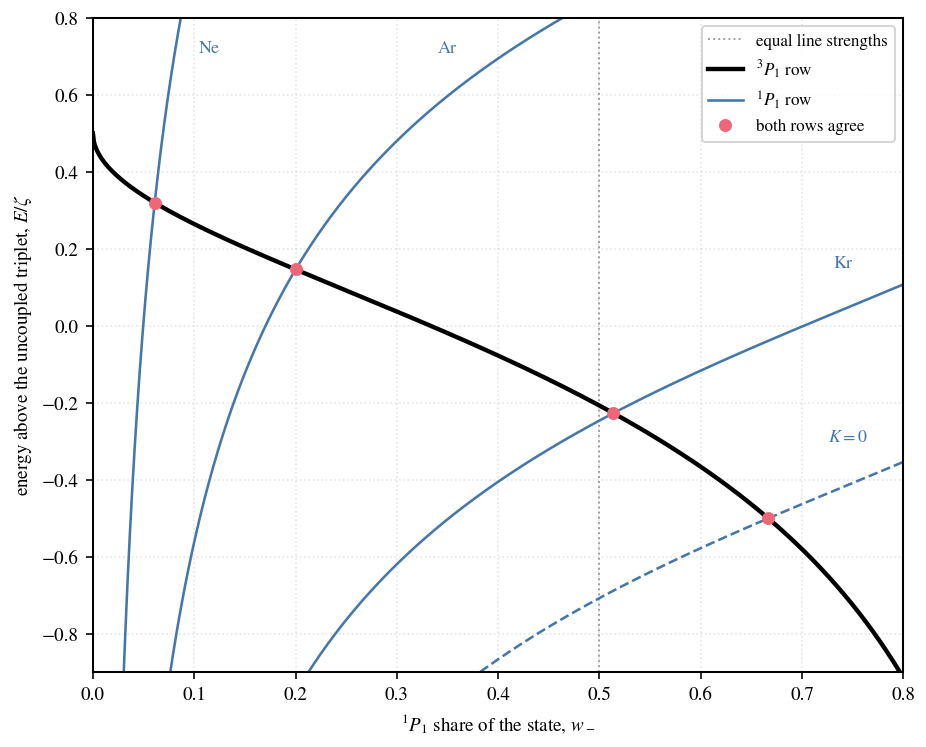

**Prediction: send neon's excited electron into larger s orbitals, and its crossing will slide down the black curve, passing the dotted line between 4s and 5s.**

The three atoms are drawn for their first $np\to(n+1)s$ excitation. A density functional calculation without spin-orbit coupling gave $K$, half the singlet-triplet separation; $\zeta$ is the spin-orbit parameter of the hole left in the p shell. Each salmon point is the lower $J=1$ state, where the two rows of a two-state model agree.

Now follow neon's electron from 3s to 4s and 5s. The hole stays behind, so $\zeta$ hardly changes. But exchange needs the electron near the hole, and an outer s electron spends less and less time there: $K$ falls roughly as $1/n^{*3}$, with $n^*$ its effective quantum number.

The black curve contains no $K$, so it stays put. In the blue row, $K$ enters only as an added height $2K/\zeta$. Neon's blue curve must therefore sink without changing shape, towards the dashed one.

How far must it sink before the two $J=1$ lines are equally strong? Neon's curve starts $2K/\zeta=3.09$ above the dashed curve, more than the whole height of the frame. On the dotted line, the black curve lies only about 0.50 above the dashed one. Exchange must therefore drop to $0.50/3.09\approx0.16$ of its 3s value, which requires $n^*$ to grow by a factor of $0.16^{-1/3}\approx1.8$.

One step is too few, but two are enough. Neon's 3s electron has $n^*\approx1.7$, and each step adds about one. The height becomes $3.09\times(1.7/2.7)^3\approx0.77$ for 4s and $3.09\times(1.7/3.7)^3\approx0.30$ for 5s. Krypton's curve stands 0.46 above the dashed one, so **neon's 4s curve should run between argon's and krypton's, and its 5s curve between krypton's and the dashed one**. The crossings should sit near shares of 0.4 and 0.57. On the way, a light atom with a distant electron passes the same balance of exchange and spin-orbit coupling as a heavy atom with a closer one.

If the two states stayed alone, further steps would crowd towards the last salmon point. Its height is also the energy of the $J=2$ level, $-\zeta/2$ in this model: without exchange, the outer electron's spin no longer matters to the core, and the two levels merge. Its share reflects the shell left behind, where four of the six p electrons have $j=3/2$.

So the departing electron makes the lower line's *share* grow, even as the pair's total strength fades. Neon's 4s and 5s pairs both lie below the d levels that follow them. From 6s on, $J=1$ d levels fall between the two lines of a pair, and two rows are no longer enough.